# Sum rule for rate-constant sensitivities: a wrong attempt without the wall loss, and its correction

## Problem

A remote plasma source fed with NF$_3$ in argon is modelled as a steady, perfectly stirred reactor at fixed gas temperature. The volume flows in and out are equal, and the residence time $\tau$ is the reactor volume divided by this flow. Square brackets denote number densities. The feed contains NF$_3$ at the fixed density $a_0$ and no NF$_2$, F or F$_2$. The electron density $n_e$, the electron energy distribution and the argon density $n_{\mathrm{Ar}}$ are prescribed: they stay the same when $\tau$ or a rate constant is varied.

The model mechanism has four steps. Its constants are assumed parameters, so all numerical results below belong to the model.

| Step $j$ | Reaction | Rate $r_j$ | Assumed constant |
|---|---|---|---|
| 1 | e + NF$_3$ → NF$_2$ + F + e | $k_1n_e[\mathrm{NF_3}]$ | 2 × 10⁻⁹ cm³/s |
| 2 | e + F$_2$ → 2 F + e | $k_2n_e[\mathrm{F_2}]$ | 2 × 10⁻¹⁰ cm³/s |
| 3 | NF$_2$ + F + Ar → NF$_3$ + Ar | $k_3n_{\mathrm{Ar}}[\mathrm{NF_2}][\mathrm F]$ | 10⁻³⁰ cm⁶/s |
| w | F → ½ F$_2$ at the wall | $k_w[\mathrm F]$ | 200 s⁻¹ |

The assumed densities are $n_e$ = 5 × 10¹¹ cm⁻³, $n_{\mathrm{Ar}}$ = 5 × 10¹⁶ cm⁻³ and $a_0$ = 2 × 10¹⁵ cm⁻³. The operating point is $\tau_0$ = 10 ms.

The sensitivity of a density $c_i>0$ to a constant $k_j$ is

$$S_{ij}=\frac{\partial\ln c_i}{\partial\ln k_j},$$

taken with the other constants, the feed and $\tau$ held fixed. In a closed vessel the initial state and the time $t$ are held fixed in place of the feed and $\tau$. For atomic fluorine the species index is dropped and we write $S_j$.

**(a)** Find the steady density of F and its four sensitivities.

**(b)** Relate the sum of the sensitivities to the dependence on residence time. Decide whether [F] rises or falls when $\tau_0$ is lengthened by the factor 1.1.

**(c)** Give the corresponding rule for a closed vessel, and apply it to the mechanism with $k_3=0$.

## Part (a): steady state and sensitivities

Let $u$, $y$, $x$ and $z$ be the densities of NF$_3$, NF$_2$, F and F$_2$ divided by $a_0$. Define the dimensionless groups

$$D_1=k_1n_e\tau,\qquad D_2=k_2n_e\tau,\qquad D_3=k_3n_{\mathrm{Ar}}a_0\tau,\qquad D_w=k_w\tau .$$

The four balances, multiplied by $\tau/a_0$, are

$$\begin{aligned}0&=1-u-D_1u+D_3xy,\\0&=-y+D_1u-D_3xy,\\0&=-x+D_1u+2D_2z-D_3xy-D_wx,\\0&=-z-D_2z+\tfrac12D_wx.\end{aligned}\tag{1}$$

The sum of the first two gives $u+y=1$. The third plus twice the fourth minus the second gives $x+2z=y$. Introduce

$$\theta=\frac{D_w}{1+D_2+D_w},\qquad \varphi=\frac{D_2}{1+D_2},\qquad P=1+D_1+D_3x,\qquad Q=P+D_3x .$$

The fourth balance then gives $2z=\theta y$, so $\theta$ is the share of the released fluorine atoms that is bound in F$_2$, and $x=(1-\theta)y$. The second balance gives $y=D_1/P$. Hence

$$xP=D_1(1-\theta),\qquad 0<x<y<1. \tag{2}$$

This quadratic equation for $x$ has one positive root,

$$x=\frac{2D_1(1-\theta)}{1+D_1+\sqrt{(1+D_1)^2+4D_1D_3(1-\theta)}}. \tag{3}$$

Take the logarithmic differential of (2), using $d\ln(1-\theta)=\varphi\theta\,d\ln D_2-\theta\,d\ln D_w$:

$$Q\,d\ln x=(1+D_3x)\,d\ln D_1+\varphi\theta P\,d\ln D_2-D_3x\,d\ln D_3-\theta P\,d\ln D_w .$$

Each $D_j$ is proportional to its own $k_j$ and contains no other rate constant, so

$$S_1=\frac{1+D_3x}{Q},\qquad S_2=\frac{\varphi\theta P}{Q},\qquad S_3=-\frac{D_3x}{Q},\qquad S_w=-\frac{\theta P}{Q}. \tag{4}$$

Since $Q-P=D_3x>0$ and $2P-Q=1+D_1>0$, the ratio $P/Q$ lies between $1/2$ and 1.

At $\tau_0$ the groups are $D_1$ = 10, $D_2$ = 1, $D_3$ = 1 and $D_w$ = 2. They give $x_0$ = 0.4372, that is [F] = 8.74 × 10¹⁴ cm⁻³, and

| $S_1$ | $S_2$ | $S_3$ | $S_w$ |
|---|---|---|---|
| 0.1210 | 0.2408 | -0.0368 | -0.4816 |

## A wrong attempt at part (b)

**This attempt is wrong. Lines (W1) to (W3) and the answer drawn from them are false.**

> The rate constants of the mechanism are those of the gas-phase reactions, $k_1$, $k_2$ and $k_3$. The wall loss is a property of the vessel and is left aside. Multiplying the rate constants by $\lambda$ makes the chemistry $\lambda$ times as fast, which has the same effect as giving it $\lambda$ times as long:
>
> $$x(\tau;\lambda k_1,\lambda k_2,\lambda k_3,k_w)=x(\lambda\tau;k_1,k_2,k_3,k_w). \tag{W1}$$
>
> Differentiating the logarithm of each side at $\lambda=1$ gives
>
> $$\frac{\partial\ln x}{\partial\ln\tau}=S_1+S_2+S_3 . \tag{W2}$$
>
> With (4), the terms in $D_3x$ cancel between $S_1$ and $S_3$:
>
> $$\frac{\partial\ln x}{\partial\ln\tau}=\frac{1+\varphi\theta P}{Q}>0 . \tag{W3}$$
>
> At $\tau_0$ the slope is 0.325. Used as a local exponent, it predicts that the longer residence time raises [F] by 3.15 %. Since the slope is positive at every $\tau$, any further lengthening yields more atomic fluorine.

## The symptom

**The answer fails a direct check.** Equation (3), evaluated at the longer residence time, gives $x$ = 0.4307 in place of 0.4372. The density falls by 1.49 %, so the predicted change has the wrong sign.

**The answer violates the atom balance.** This follows for any positive values of the four constants. Both $\varphi$ and $\theta$ increase with $\tau$, because each has the form $A\tau/(1+B\tau)$ with positive $A$ and $B$. Together with $P/Q>1/2$, this shows that for $\tau\ge\tau_0$ the slope (W3) exceeds the constant

$$L=\tfrac12\,\varphi(\tau_0)\,\theta(\tau_0)>0 .$$

Integrating from $\tau_0$ would give $x>x_0(\tau/\tau_0)^L$, which grows without bound. In the model $L$ = 0.125, so $x$ would have passed 1 by $\tau=\tau_0x_0^{-1/L}$ = 7.5 s. But the mechanism releases at most one F atom per NF$_3$ molecule fed, and (2) requires $x<1$. A bounded density cannot keep a logarithmic slope above a positive constant.

## The faulty line

The fault is in **(W1)**; lines (W2) and (W3) follow from it correctly. By (3), $x$ is a function of the four groups, and the two sides of (W1) evaluate it at different arguments:

$$\text{left: }(\lambda D_1,\lambda D_2,\lambda D_3,D_w),\qquad\text{right: }(\lambda D_1,\lambda D_2,\lambda D_3,\lambda D_w).$$

A longer residence time gives the wall step more time too. Because $S_w<0$, the function $x$ decreases strictly with $D_w$, and the two sides differ for every $\lambda\ne1$.

The left side shows what the incomplete sum measures:

$$\Sigma_{\mathrm{gas}}\equiv S_1+S_2+S_3=\left(\frac{\partial\ln x}{\partial\ln\tau}\right)_{k_w\tau}. \tag{5}$$

It is the slope along a path on which $k_w$ is lowered in inverse proportion to $\tau$. The problem asks for the slope at fixed $k_w$.

## Mended derivation

### Premises

Take any mechanism with stoichiometric coefficients $\nu_{ij}$ and rates

$$r_j=k_j\,g_j(\mathbf c).$$

The functions $g_j$ are continuously differentiable in the densities $\mathbf c$ and have no explicit dependence on the rate constants, on $\tau$ or on $t$. The temperature is fixed, and the prescribed densities $n_e$ and $n_{\mathrm{Ar}}$ are constant factors within the $g_j$. The two directions of a reversible reaction count as separate steps.

The index $j$ runs over **every** step that produces or removes a species, in the gas or at the wall. A wall loss has the required form, with $g_w=[\mathrm F]$ in the present mechanism.

### Part (b): steady stirred reactor

With fixed feed densities $c_i^{\mathrm{in}}$, the steady state satisfies

$$G_i\equiv c_i^{\mathrm{in}}-c_i+\tau\sum_j\nu_{ij}k_jg_j(\mathbf c)=0 .$$

Suppose that the Jacobian $J_{il}=\partial G_i/\partial c_l$ is invertible at this state. By the implicit function theorem, the state then varies differentiably with the $k_j$ and with $\tau$. Differentiating $G_i=0$ with respect to $\ln k_j$ and to $\ln\tau$ gives

$$\sum_lJ_{il}\frac{\partial c_l}{\partial\ln k_j}=-\tau\,\nu_{ij}r_j,\qquad\sum_lJ_{il}\frac{\partial c_l}{\partial\ln\tau}=-\tau\sum_j\nu_{ij}r_j .$$

Summed over all $j$, the right side of the first equation becomes that of the second. Since $J$ is invertible, the solutions agree as well. Division by $c_i$ gives the sum rule

$$\boxed{\;\sum_{\text{all }j}S_{ij}=\frac{\partial\ln c_i}{\partial\ln\tau}\;} \tag{6}$$

For the balances (1), the Jacobian with respect to $(u,y,x,z)$ has the determinant $Q\,(1+D_2+D_w)$ at the steady state. This is positive, so the rule applies. Adding all four sensitivities (4) gives the slope

$$\sigma\equiv\frac{\partial\ln x}{\partial\ln\tau}=\Sigma_{\mathrm{gas}}+S_w=\frac{1-(1-\varphi)\,\theta P}{Q}. \tag{7}$$

As a check, differentiate (2) directly with respect to $\ln\tau$. All four groups are proportional to $\tau$, so $dP/d\ln\tau=P-1+D_3x\sigma$, and

$$\sigma+\frac{P-1+D_3x\sigma}{P}=1-(1-\varphi)\,\theta .$$

Solving for $\sigma$ reproduces (7).

**Answer to (b).** At $\tau_0$ the slope is $\sigma$ = -0.157, so [F] **falls**. Used as a local exponent, this slope predicts a decrease of 1.48 %, against 1.49 % from (3).

### Part (c): closed vessel

At constant volume and temperature, and with a fixed initial state,

$$\frac{dc_i}{dt}=\sum_j\nu_{ij}k_jg_j(\mathbf c),\qquad\mathbf c(0)=\mathbf c_0 .$$

By the chain rule, the function $\mathbf c(\lambda t;\mathbf k)$ satisfies these equations with every $k_j$ replaced by $\lambda k_j$, and it starts from the same $\mathbf c_0$. The solution of the initial-value problem is unique, so

$$\mathbf c(t;\lambda\mathbf k)=\mathbf c(\lambda t;\mathbf k).$$

Here $\mathbf k$ includes the wall constants. Differentiating the logarithm at $\lambda=1$ gives

$$\boxed{\;\sum_{\text{all }j}S_{ij}=\frac{\partial\ln c_i}{\partial\ln t}\;} \tag{8}$$

Now set $k_3=0$ and start with NF$_3$ at density $a_0$ and no products. Write $\kappa_1=k_1n_e$, $\kappa_2=k_2n_e$ and $\gamma=\kappa_2+k_w$. Then $u=e^{-\kappa_1t}$ and $x+2z=1-u$, so

$$\frac{dx}{dt}=\kappa_1u+2\kappa_2z-k_wx=\kappa_2+(\kappa_1-\kappa_2)e^{-\kappa_1t}-\gamma x .$$

For $\gamma\ne\kappa_1$ the solution with $x(0)=0$ is

$$x(t)=\frac{\kappa_2}{\gamma}\left(1-e^{-\gamma t}\right)+\frac{\kappa_1-\kappa_2}{\gamma-\kappa_1}\left(e^{-\kappa_1t}-e^{-\gamma t}\right). \tag{9}$$

At $t$ = 10 ms, differentiation of (9) gives $S_1+S_2$ = 0.384 and $S_w$ = -0.756. Their sum, -0.372, equals $\partial\ln x/\partial\ln t$, as (8) requires.

As $t\to\infty$, $x$ tends to $\kappa_2/\gamma$ and its logarithmic slope tends to zero. The sensitivities tend to

$$S_1\to0,\qquad S_2\to\frac{k_w}{\gamma},\qquad S_w\to-\frac{k_w}{\gamma},$$

and their full sum vanishes. Without the wall term, the sum would assign the slope $k_w/\gamma$ = 0.667 to a density that has stopped changing.

## Size of the error in the remote source

By (7), the wrong slope exceeds the correct one by the magnitude of the omitted sensitivity:

$$\Sigma_{\mathrm{gas}}-\sigma=-S_w=\frac{\theta P}{Q},\qquad\frac\theta2<-S_w<\theta .$$

The error thus lies between one half of and the whole of the share $\theta$ of released fluorine bound in F$_2$. It vanishes in the limit $k_w\to0$ at fixed $\tau$.

At the operating point $\theta$ = 0.500 and the error is 0.482, which is 3.08 times the magnitude of the correct slope. The omitted sensitivity is the largest of the four in magnitude. Equations (3), (4) and (7) give the following values at the operating point and three other residence times.

| $\tau$ (ms) | $x$ | Wrong slope $\Sigma_{\mathrm{gas}}$ | Omitted $S_w$ | Correct slope $\sigma$ |
|---|---|---|---|---|
| 1 | 0.414 | 0.494 | -0.151 | 0.343 |
| 10 | 0.437 | 0.325 | -0.482 | -0.157 |
| 100 | 0.340 | 0.577 | -0.625 | -0.048 |
| 1000 | 0.325 | 0.639 | -0.644 | -0.005 |

In the first row the wrong slope has the right sign and is too large; in the other three it has the wrong sign. By (7), the correct slope vanishes where $(1-\varphi)\,\theta P=1$. In the model this happens at $\tau$ = 2.98 ms, where the fluorine density has a maximum of 9.90 × 10¹⁴ cm⁻³. The operating point lies beyond this maximum. The sum without the wall constant is positive at every residence time and therefore misses the maximum altogether.

The split $\sigma=\Sigma_{\mathrm{gas}}+S_w$ in (7) is plotted against the residence time, with the four rate constants, $n_e$, $n_{\mathrm{Ar}}$ and $a_0$ held at their assumed values. At short $\tau$ the wall term is small and the two slopes nearly agree, but $\sigma$ crosses zero at 2.98 ms and is negative at the operating point, $\tau_0$ = 10 ms. At long $\tau$ the omitted $S_w$ almost cancels $\Sigma_{\mathrm{gas}}$, so the correct slope approaches zero from below while the wrong one levels off near 0.64.

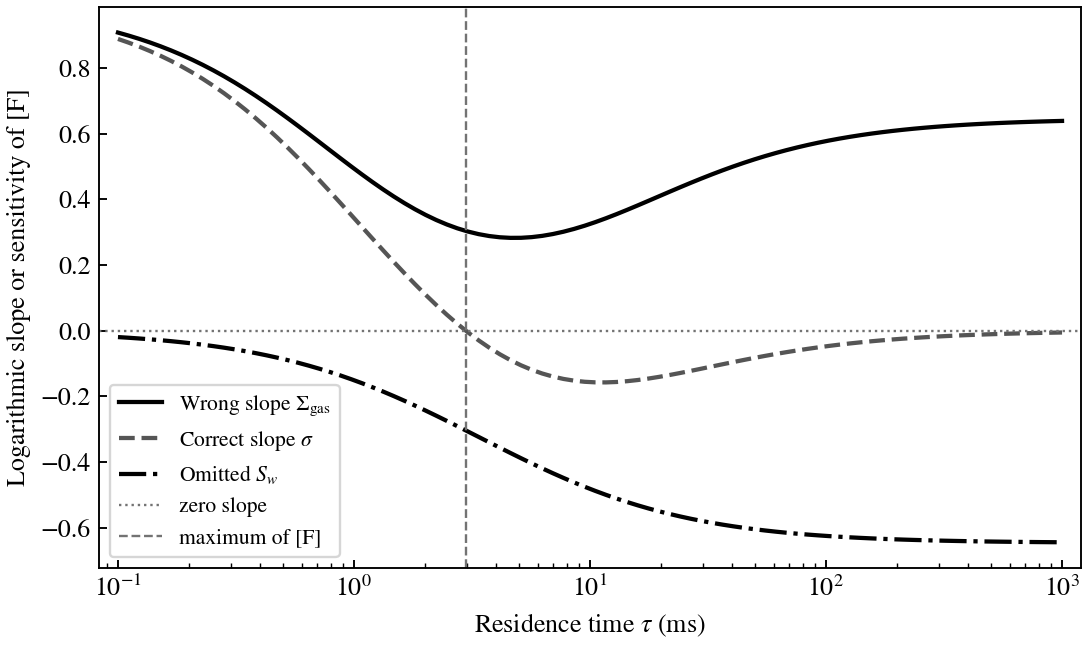

